# Surface tension of a dilute salt solution: the Onsager–Samaras limiting law

An ion near the surface of a solvent of high permittivity is repelled by its electrostatic image. The repulsion depletes the surface of salt, and by the Gibbs adsorption isotherm the depletion raises the surface tension. The derivation runs from the energy of one ion to the surface excess of salt, and from there to the rise in surface tension at small concentration.

## 1. Premises and conventions

SI units are used. The temperature $T$ is fixed, $\beta=1/k_BT$, and $q_e$ is the elementary charge. Euler's constant is $\gamma_E$ = 0.5772. The surface tension is $\sigma$, and $\Delta\sigma=\sigma(c)-\sigma(0)$ is its change from that of the pure solvent.

- **P1. Solvent.** The solvent is a continuum that fills $z>0$, with its bulk number density up to the plane $z=0$ and a relative permittivity $\varepsilon$ independent of the salt concentration. The region $z<0$ is a dielectric of relative permittivity $\varepsilon'<\varepsilon$ that holds no ions and contributes no adsorbed species. The plane carries no fixed charge, and no external field is applied.
- **P2. Salt.** The salt is fully dissociated into point ions of charges $\pm q_e$. Each species has bulk number density $c$. The ions are confined to $z>0$ and otherwise interact with the surface through electrostatics alone.
- **P3. Screening.** The other ions respond to a given ion as a Boltzmann gas, linearised in the potential of that ion. Their unperturbed density in this response is taken to be $c$ throughout $z>0$.
- **P4. Chemical potential.** The electrochemical potential of an ion is that of an ideal solute, plus its energy in the mean electrostatic potential, plus its self-energy. The self-energy is the reversible work of charging the ion in place against the potential that it induces.
- **P5. Dielectric contrast.** The limit $\varepsilon'/\varepsilon\to0$ is taken.
- **P6. Dilution.** The parameter $y$ defined below satisfies $y\ll1$.

Define the Bjerrum length $l_B$, the inverse Debye length $\kappa$ and the dimensionless parameter $y$:

$$l_B=\frac{q_e^2}{4\pi\varepsilon\varepsilon_0k_BT},\qquad \kappa^2=\frac{2q_e^2c}{\varepsilon\varepsilon_0k_BT}=8\pi l_Bc,\qquad y=\frac{\kappa l_B}{2}. \tag{1}$$

It follows that

$$y^2=2\pi l_B^3\,c,\qquad \frac{dy}{y}=\frac12\,\frac{dc}{c}. \tag{2}$$

## 2. Potential of one ion near the surface

Place a charge $Q$ on the $z$ axis at $z=h>0$, and let $\varphi$ be the potential it produces. By P3 the ion densities around it are $c(1\mp\beta q_e\varphi)$. The induced charge density is therefore $-2\beta q_e^2c\,\varphi=-\varepsilon\varepsilon_0\kappa^2\varphi$. Poisson's equation becomes

$$(\nabla^2-\kappa^2)\varphi=-\frac{Q}{\varepsilon\varepsilon_0}\,\delta^2(\boldsymbol\rho)\,\delta(z-h)\quad(z>0),\qquad \nabla^2\varphi=0\quad(z<0), \tag{3}$$

where $\boldsymbol\rho=(x_1,x_2)$ is the position parallel to the surface.

The problem is invariant under translations along the surface, so write

$$\varphi(\boldsymbol\rho,z)=\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot\boldsymbol\rho}\,\tilde\varphi(k,z),\qquad p=\sqrt{k^2+\kappa^2}.$$

Equation (3) turns into $(\partial_z^2-p^2)\tilde\varphi=-Q\,\delta(z-h)/\varepsilon\varepsilon_0$ for $z>0$ and $(\partial_z^2-k^2)\tilde\varphi=0$ for $z<0$. The function $e^{-p|z-h|}/2p$ solves the first equation away from $z=h$, and its slope jumps by $-1$ there, which supplies the delta function. The solution that decays on both sides is

$$\tilde\varphi=\frac{Q}{2\varepsilon\varepsilon_0p}\left[e^{-p|z-h|}+r\,e^{-p(z+h)}\right]\quad(z>0),\qquad \tilde\varphi=B\,e^{kz}\quad(z<0). \tag{4}$$

The plane is uncharged, so the potential and the normal component of the displacement field are continuous at $z=0$. With $A=Qe^{-ph}/2\varepsilon\varepsilon_0p$ these conditions read

$$A(1+r)=B,\qquad \varepsilon p\,A(1-r)=\varepsilon'k\,B.$$

Eliminating $B$ gives the reflection coefficient

$$r=\frac{\varepsilon p-\varepsilon'k}{\varepsilon p+\varepsilon'k},\qquad 1-r=\frac{2\varepsilon'k}{\varepsilon p+\varepsilon'k}. \tag{5}$$

Since $p\ge k$, the difference $1-r$ lies between $0$ and $2\varepsilon'/(\varepsilon+\varepsilon')$. Hence

$$\eta\le r\le1,\qquad \eta=\frac{\varepsilon-\varepsilon'}{\varepsilon+\varepsilon'}. \tag{6}$$

Under P5, $\eta\to1$, so $r\to1$ uniformly in $k$. The second term of (4) is then the screened potential of an image charge $+Q$ at $z=-h$.

## 3. Self-energy and screened image repulsion

The induced potential at the ion is $\varphi$ minus the bare Coulomb potential $Q/4\pi\varepsilon\varepsilon_0R$, in the limit where the distance $R$ from the ion tends to zero. The bare part depends on neither $h$ nor $c$, and its energy is absorbed in the standard chemical potential.

**Direct term.** The first term of (4) is the solution of (3) in an unbounded electrolyte, which in real space is $Qe^{-\kappa R}/4\pi\varepsilon\varepsilon_0R$. Its induced part is

$$\frac{Q}{4\pi\varepsilon\varepsilon_0}\lim_{R\to0}\frac{e^{-\kappa R}-1}{R}=-\frac{Q\kappa}{4\pi\varepsilon\varepsilon_0}.$$

**Reflected term.** At $\boldsymbol\rho=0$ and $z=h$, the angular integration replaces $d^2k/(2\pi)^2$ by $k\,dk/2\pi$. The second term of (4) then contributes

$$\frac{Q}{4\pi\varepsilon\varepsilon_0}\int_0^\infty\frac{k\,dk}{p}\,r\,e^{-2ph}.$$

**Charging.** Both contributions are proportional to $Q$. The work of raising the charge from $0$ to $\pm q_e$ thus contains $\int Q\,dQ=q_e^2/2$, the same for both signs. Use $q_e^2/4\pi\varepsilon\varepsilon_0=k_BT\,l_B$ and write $z$ for the position of the ion. The self-energy is

$$u(z)=-k_BT\,y+W(z),\qquad W(z)=\frac{k_BT\,l_B}{2}\int_0^\infty\frac{k\,dk}{p}\,r\,e^{-2pz}. \tag{7}$$

The constant $-k_BT\,y$ is the Debye–Hückel self-energy in the bulk. The term $W$ vanishes as $z\to\infty$, so it is the work of bringing the ion from the bulk to the depth $z$.

Set $r=1$ by P5. Since $k\,dk=p\,dp$, the integral in (7) is $\int_\kappa^\infty e^{-2pz}dp=e^{-2\kappa z}/2z$, and

$$W(z)=k_BT\,\frac{l_B}{4z}\,e^{-2\kappa z}. \tag{8}$$

This is the screened image repulsion. One factor of 2 in the denominator comes from the distance $2z$ between ion and image, and the other from the charging integral.

## 4. Density profiles

Let $\Phi(z)$ be the mean electrostatic potential, with its zero in the bulk, and let $n_\pm(z)$ be the ion densities. By P4,

$$\mu_\pm=\mu_\pm^\circ+k_BT\ln\frac{n_\pm(z)}{c^\circ}+u(z)\pm q_e\Phi(z),$$

where $c^\circ$ is a fixed reference density and $\mu_\pm^\circ$ is independent of $c$. Far from the surface this reduces to

$$\mu_\pm=\mu_\pm^\circ+k_BT\left(\ln\frac{c}{c^\circ}-y\right). \tag{9}$$

In equilibrium $\mu_\pm$ is independent of $z$. Equating the two expressions gives $n_\pm=c\exp(-\beta W\mp\beta q_e\Phi)$, and Poisson's equation for the mean potential is

$$\varepsilon\varepsilon_0\,\Phi''=2q_ec\,e^{-\beta W}\sinh(\beta q_e\Phi).$$

By P1 there is no mean field in $z<0$ and no charge in the plane, so $\Phi'(0)=0$. Multiply the equation by $\Phi$ and integrate by parts. The boundary terms vanish, leaving

$$-\varepsilon\varepsilon_0\int_0^\infty\Phi'^2\,dz=2q_ec\int_0^\infty e^{-\beta W}\,\Phi\sinh(\beta q_e\Phi)\,dz.$$

The left side cannot be positive and the right side cannot be negative, so both vanish and $\Phi=0$. No charged double layer forms, and the two species share one profile:

$$n_+(z)=n_-(z)=c\,e^{-\beta W(z)}. \tag{10}$$

## 5. Surface excess

The surface excess $\Gamma_i$ of a species is its number per unit area minus the number it would have if both bulk phases continued unchanged up to a dividing surface. Choose $z=0$ as that surface. By P1 the excess of the solvent is then $\Gamma_w=0$. For each kind of ion, (10) gives

$$\Gamma_\pm=\int_0^\infty\left[n_\pm(z)-c\right]dz=-c\int_0^\infty\left(1-e^{-\beta W}\right)dz. \tag{11}$$

Substitute $x=2\kappa z$. By (8) and (1), $\beta W=y\,e^{-x}/x$, and $dz=dx/2\kappa=l_B\,dx/4y$. Therefore

$$\Gamma_\pm=-\frac{c\,l_B}{4}\,\frac{I(y)}{y},\qquad I(y)=\int_0^\infty f\!\left(\frac{y\,e^{-x}}{x}\right)dx,\qquad f(v)=1-e^{-v}. \tag{12}$$

The integrand lies between 0 and 1 and decays exponentially at large $x$, so $I$ is finite and positive. It increases with $y$ because $f$ is increasing. The excess is negative: the surface is depleted of salt.

Two features of the integrand keep $I$ finite. If the screening factor $e^{-x}$ were dropped, the integrand would fall as $y/x$ and the integral would diverge logarithmically at large $x$. If $f(v)$ were replaced by $v$, the integrand would grow as $y/x$ near the surface and the integral would diverge logarithmically at small $x$. The expansion for small $y$ must retain both features.

## 6. The depletion integral at small $y$

Split the range at a point $x_0$. Drop the screening in the inner part, linearise $f$ in the outer part, and bound the error of each step. The bounds use, for $v\ge0$,

$$0<f'(v)\le1,\qquad v-\tfrac12v^2\le f(v)\le v. \tag{13}$$

The exponential integral has the standard representation

$$E_1(a)=\int_a^\infty\frac{e^{-t}}{t}\,dt=-\gamma_E-\ln a+\int_0^a\frac{f(t)}{t}\,dt, \tag{14}$$

and by (13) the last integral lies between $0$ and $a$. Below, $\theta_1,\dots,\theta_4$ denote numbers between 0 and 1.

**Inner part, $0<x<x_0$.** Because $0<f'\le1$,

$$0\le f\!\left(\frac yx\right)-f\!\left(\frac{y\,e^{-x}}{x}\right)\le\frac yx\left(1-e^{-x}\right)\le y.$$

Dropping the screening therefore raises the inner integral by at most $y\,x_0$. The unscreened integral is done by parts, followed by the substitution $t=y/x$:

$$\int_0^{x_0}f\!\left(\frac yx\right)dx=x_0\,f\!\left(\frac y{x_0}\right)+\int_0^{x_0}\frac yx\,e^{-y/x}\,dx=x_0\,f\!\left(\frac y{x_0}\right)+y\,E_1\!\left(\frac y{x_0}\right).$$

Thus

$$I_{\rm in}=x_0\,f(y/x_0)+y\,E_1(y/x_0)-\theta_1\,y\,x_0. \tag{15}$$

**Outer part, $x>x_0$.** By (13), replacing $f(v)$ by $v=y\,e^{-x}/x$ raises the integrand by at most $v^2/2\le y^2/2x^2$. The integral of this bound from $x_0$ to infinity is $y^2/2x_0$. Thus

$$I_{\rm out}=y\,E_1(x_0)-\theta_2\,\frac{y^2}{2x_0}. \tag{16}$$

**Sum.** Choose $x_0=\sqrt y$, which makes both errors of order $y^{3/2}$ and gives the two exponential integrals the same argument:

$$I(y)=\sqrt y\,f(\sqrt y)+2y\,E_1(\sqrt y)-\left(\theta_1+\tfrac12\theta_2\right)y^{3/2}.$$

By (13) and (14),

$$\sqrt y\,f(\sqrt y)=y-\tfrac12\theta_3\,y^{3/2},\qquad 2y\,E_1(\sqrt y)=y\,(-2\gamma_E-\ln y)+2\theta_4\,y^{3/2}.$$

The error terms add up to $\left(2\theta_4-\theta_1-\tfrac12\theta_2-\tfrac12\theta_3\right)y^{3/2}$, and the coefficient lies between $-2$ and $2$. Hence

$$I(y)=y\,(-\ln y+1-2\gamma_E)+\delta I(y),\qquad |\delta I(y)|\le2y^{3/2}. \tag{17}$$

Under P6 the surface excess (12) becomes

$$\Gamma_\pm\simeq-\frac{c\,l_B}{4}\left(-\ln y+1-2\gamma_E\right). \tag{18}$$

The quantity $1/y$ in the logarithm is the ratio of two lengths. One is $1/2\kappa$, the decay length of the screening factor in (8). The other is $l_B/4$, the depth at which the unscreened repulsion equals $k_BT$.

## 7. The Gibbs adsorption isotherm

For a planar interface, $\sigma$ is the excess grand potential per unit area. At fixed temperature, volume and area, the grand potential obeys $d\Omega=-\sum_iN_i\,d\mu_i$, where $N_i$ is the number of particles of species $i$. The same relation holds for each bulk phase continued up to the dividing surface. Subtracting the bulk relations and dividing by the area gives the Gibbs adsorption isotherm,

$$d\sigma=-\Gamma_w\,d\mu_w-\Gamma_+\,d\mu_+-\Gamma_-\,d\mu_-. \tag{19}$$

The solvent term is zero by the choice of dividing surface. For the ions, (9) and (2) give

$$d\mu_\pm=k_BT\left(\frac{dc}{c}-dy\right)=k_BT\left(1-\frac y2\right)\frac{dc}{c}.$$

The two species contribute equally. Inserting (12) in (19),

$$\frac{d\sigma}{dc}=\frac{k_BT\,l_B}{2}\left(1-\frac y2\right)\frac{I(y)}{y}. \tag{20}$$

The right side is positive for $y<2$, so in that range added salt raises the surface tension.

Integrate (20) from the pure solvent to the density $c$. The screening changes along this path: at an intermediate density $c'$, the parameter (2) has a value $t$ with $c'=c\,t^2/y^2$. Hence $dc'=2c\,t\,dt/y^2$, and

$$\Delta\sigma=\frac{k_BT\,c\,l_B}{2}\,S(y),\qquad S(y)=\frac{2}{y^2}\int_0^y\left(1-\frac t2\right)I(t)\,dt. \tag{21}$$

Equation (21) rests on P1–P5 and contains no expansion in $y$.

## 8. The limiting law

For a constant $b$ and $m\ge0$, integration by parts gives

$$\int_0^yt^m\,(b-\ln t)\,dt=\frac{y^{m+1}}{m+1}\left(b+\frac1{m+1}-\ln y\right). \tag{22}$$

With (17), the function $S$ separates into three parts.

1. The leading term of (17), taken with the 1 in the factor $1-t/2$, is covered by (22) with $m=1$ and $b=1-2\gamma_E$. It gives
$$S_0(y)=-\ln y-2\gamma_E+\tfrac32.$$
2. The remainder $\delta I$ contributes at most $(2/y^2)\int_0^y2t^{3/2}dt=\tfrac85\sqrt y$ in magnitude.
3. The term $-t/2$ comes from the bulk self-energy in (9). Since $I(t)\le I(y)$, it contributes at most $(I(y)/y^2)\int_0^yt\,dt=\tfrac12I(y)$ in magnitude.

Together,

$$|S(y)-S_0(y)|\le\tfrac85\sqrt y+\tfrac12I(y). \tag{23}$$

By (17) the right side tends to zero with $y$. Both the logarithm and the constant in $S_0$ are therefore fixed in the dilute limit, and the bulk self-energy affects neither. The result is the **Onsager–Samaras limiting law**, valid under P1–P6:

$$\boxed{\;\Delta\sigma\simeq\frac{k_BT\,c\,l_B}{2}\left[-\ln\frac{\kappa l_B}{2}-2\gamma_E+\frac32\right]\;} \tag{24}$$

Of the constant $\tfrac32$, the part 1 comes from the surface excess (18), and the part $\tfrac12$ comes from the change of $\kappa$ along the integration path.

By (2), $-\ln y=-\tfrac12\ln(2\pi l_B^3c)$, so the law can also be written

$$\Delta\sigma\simeq\frac{k_BT\,l_B}{4}\,c\,\ln\frac{c^*}{c},\qquad c^*=\frac{e^{3-4\gamma_E}}{2\pi l_B^3}. \tag{25}$$

Three consequences follow.

- The law contains no property of the ions other than the magnitude of their charge. All 1:1 salts that satisfy the premises give the same $\Delta\sigma$ at equal $c$, $\varepsilon$ and $T$.
- The ratio $\Delta\sigma/c$ is linear in $\ln c$, with slope $-k_BT\,l_B/4=-q_e^2/16\pi\varepsilon\varepsilon_0$.
- The ratio $\Delta\sigma/c$ diverges logarithmically as $c\to0$. Thus $\Delta\sigma$ vanishes in that limit but has no power series in $c$.

## 9. Evaluation without the dilution premise

To evaluate (21) without P6, expand $I$ in a convergent series by means of its Mellin transform $M(s)=\int_0^\infty y^{s-1}I(y)\,dy$, taken for $-1<\operatorname{Re}s<0$. In this section $\Gamma(s)$, with an argument, is the gamma function.

For $g>0$, integration by parts gives $\int_0^\infty y^{s-1}f(gy)\,dy=-\Gamma(s)\,g^{-s}$. Put $g=e^{-x}/x$ and integrate over $x$. Absolute convergence permits the exchange of the two integrations, and

$$M(s)=-\Gamma(s)\int_0^\infty x^se^{sx}\,dx=-\Gamma(s)\,\Gamma(s+1)\,(-s)^{-s-1}. \tag{26}$$

The inversion formula is $I(y)=\frac{1}{2\pi i}\int M(s)\,y^{-s}\,ds$, taken upward along $\operatorname{Re}s=-\tfrac12$. By Stirling's formula $M$ decays exponentially with $|\operatorname{Im}s|$, so the line may be moved left to $\operatorname{Re}s=-N-\tfrac12$, with $N$ a positive integer. By the reflection formula and Stirling's formula, the integral along the new line is bounded by a constant times $(ey)^{N+1/2}/N!$, which tends to zero as $N\to\infty$. Hence $I$ is the sum of the residues at the double poles $s=-n$, $n=1,2,\dots$

Put $s=-n+\xi$ and define $H_n=\sum_{j=1}^n1/j$, with $H_0=0$. The expansion $\Gamma(-m+\xi)=\frac{(-1)^m}{m!}\left[\xi^{-1}+H_m-\gamma_E+O(\xi)\right]$, used for $m=n$ and $m=n-1$, gives

$$-\Gamma(s)\Gamma(s+1)=\frac{1+\xi\,(2H_n-1/n-2\gamma_E)+O(\xi^2)}{n!\,(n-1)!\;\xi^2}.$$

The remaining factors are

$$(-s)^{-s-1}y^{-s}=n^{n-1}y^n\left[1-\xi\left(\ln n+1-\frac1n+\ln y\right)+O(\xi^2)\right].$$

The residue is the coefficient of $1/\xi$ in the product, so

$$I(y)=\sum_{n=1}^\infty a_n\,y^n\,(b_n-\ln y),\qquad a_n=\frac{n^{n-1}}{n!\,(n-1)!},\qquad b_n=2H_n-2\gamma_E-1-\ln n. \tag{27}$$

The first term has $a_1=1$ and $b_1=1-2\gamma_E$, in agreement with (17). The series converges uniformly on bounded intervals of $y$, so it may be integrated term by term in (21). With (22),

$$S(y)=\sum_{n=1}^\infty a_n\,y^{n-1}\left[\frac{2}{n+1}\left(b_n+\frac1{n+1}-\ln y\right)-\frac{y}{n+2}\left(b_n+\frac1{n+2}-\ln y\right)\right]. \tag{28}$$

The terms of order $y$ are the second part of $n=1$ and the first part of $n=2$, for which $a_2=1$ and $b_2=2-2\gamma_E-\ln2$. Collecting them,

$$S(y)=S_0(y)+\frac y3\left[\frac{10}3-2\gamma_E-\ln4y\right]+O(y^2\ln y). \tag{29}$$

Within P1–P5, the leading correction to (24) is therefore positive at small $y$ and of order $c^{3/2}\ln c$.

## 10. Finite dielectric contrast

Now drop P5 and keep P1–P4. The integrand of (7) is $r$ times a positive function, so by (6) the image energy lies between $\eta W$ and $W$, with $W$ given by (8). It is still the same for both species, so (10) and (11) hold with the new energy.

The function $f$ is increasing and concave with $f(0)=0$, which implies $f(\eta v)\ge\eta f(v)$. At every concentration the surface excess thus lies between $\eta$ times the value (12) and that value itself. The bulk chemical potential (9) does not involve $\varepsilon'$, and the factor $1-t/2$ is positive along the whole path if $y<2$. In that range the bounds carry through the Gibbs integration:

$$\eta\,\frac{k_BT\,c\,l_B}{2}\,S(y)\le\Delta\sigma\le\frac{k_BT\,c\,l_B}{2}\,S(y). \tag{30}$$

A finite $\varepsilon'$ lowers the result (21) by a fraction of at most $1-\eta=2\varepsilon'/(\varepsilon+\varepsilon')$.

## 11. Numerical illustration: NaCl in water

Model aqueous NaCl at 300 K by P1–P5, with an assumed solvent permittivity $\varepsilon$ = 80. All results below are those of this model. Concentrations run from 1 to 100 mM, where 1 mM is 1 mol/m³, and multiplication by Avogadro's constant converts them to the number density $c$.

Equation (1) gives $l_B$ = 0.696 nm. The density $c^*$ in (25) corresponds to 1560 mM.

At 10 mM the steps are as follows.

1. The number density is $c$ = 6.02 × 10²⁴ m⁻³.
2. By (1), the Debye length is $1/\kappa$ = 3.08 nm and $y$ = 0.113.
3. By (18), $-\Gamma_\pm/c$ = 0.353 nm. This is the thickness of a layer of bulk solution that holds as much salt as the surface lacks.
4. The prefactor in (24) is $k_BT\,c\,l_B/2$ = 0.00868 mN/m, and the bracket is $S_0$ = 2.53.
5. Their product is $\Delta\sigma$ = 0.0219 mN/m.

The table compares the limiting law (24) with the unexpanded result (21), for which the series (28) is summed through $n=15$.

| Concentration (mM) | $1/\kappa$ (nm) | $y$ | $S_0$ | $S$ | $\Delta\sigma$ from (24) (mN/m) | $\Delta\sigma$ from (21) (mN/m) |
|---|---|---|---|---|---|---|
| 1 | 9.74 | 0.0357 | 3.68 | 3.73 | 0.00319 | 0.00324 |
| 3 | 5.62 | 0.0619 | 3.13 | 3.20 | 0.00815 | 0.00835 |
| 10 | 3.08 | 0.113 | 2.53 | 2.64 | 0.0219 | 0.0230 |
| 30 | 1.78 | 0.196 | 1.98 | 2.15 | 0.0515 | 0.0560 |
| 100 | 0.974 | 0.357 | 1.37 | 1.63 | 0.119 | 0.142 |

Across the table the concentration grows by a factor of 100, while $\Delta\sigma$ from (24) grows by the smaller factor 37.4, because the screening shortens the range of the image repulsion.

The limiting law lies below the unexpanded result in every row. The shortfall $1-S_0/S$ increases with concentration: it is 1.3% at 1 mM, 4.4% at 10 mM and 16% at 100 mM.

The step from the unexpanded result (21) to the limiting law (24) is shown in the figure, where $\Delta\sigma$ in units of $k_BT\,c\,l_B/2$ is plotted against concentration at $T$ = 300 K and $\varepsilon$ = 80. On the logarithmic axis the limiting law $S_0$ is a straight line, which the full function $S$ approaches from above as the solution is diluted. The leading correction in (29) accounts for most of the gap over this range.

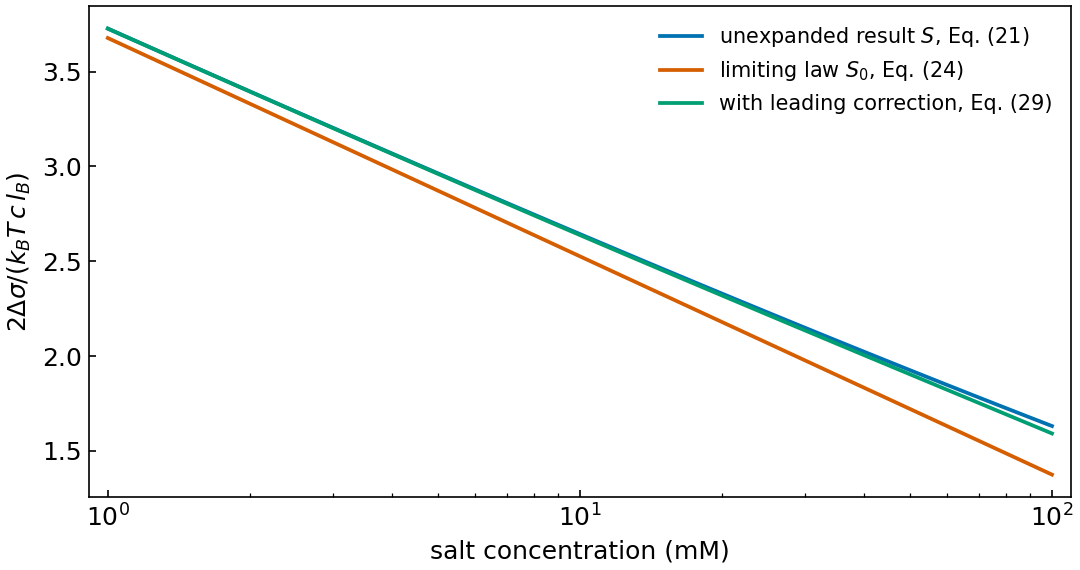

With an assumed $\varepsilon'$ = 1 for the gas above the solution, $\eta$ = 0.975. Every row has $y<2$, so by (30) the finite dielectric contrast lowers the entries of the last column by at most 2.5%.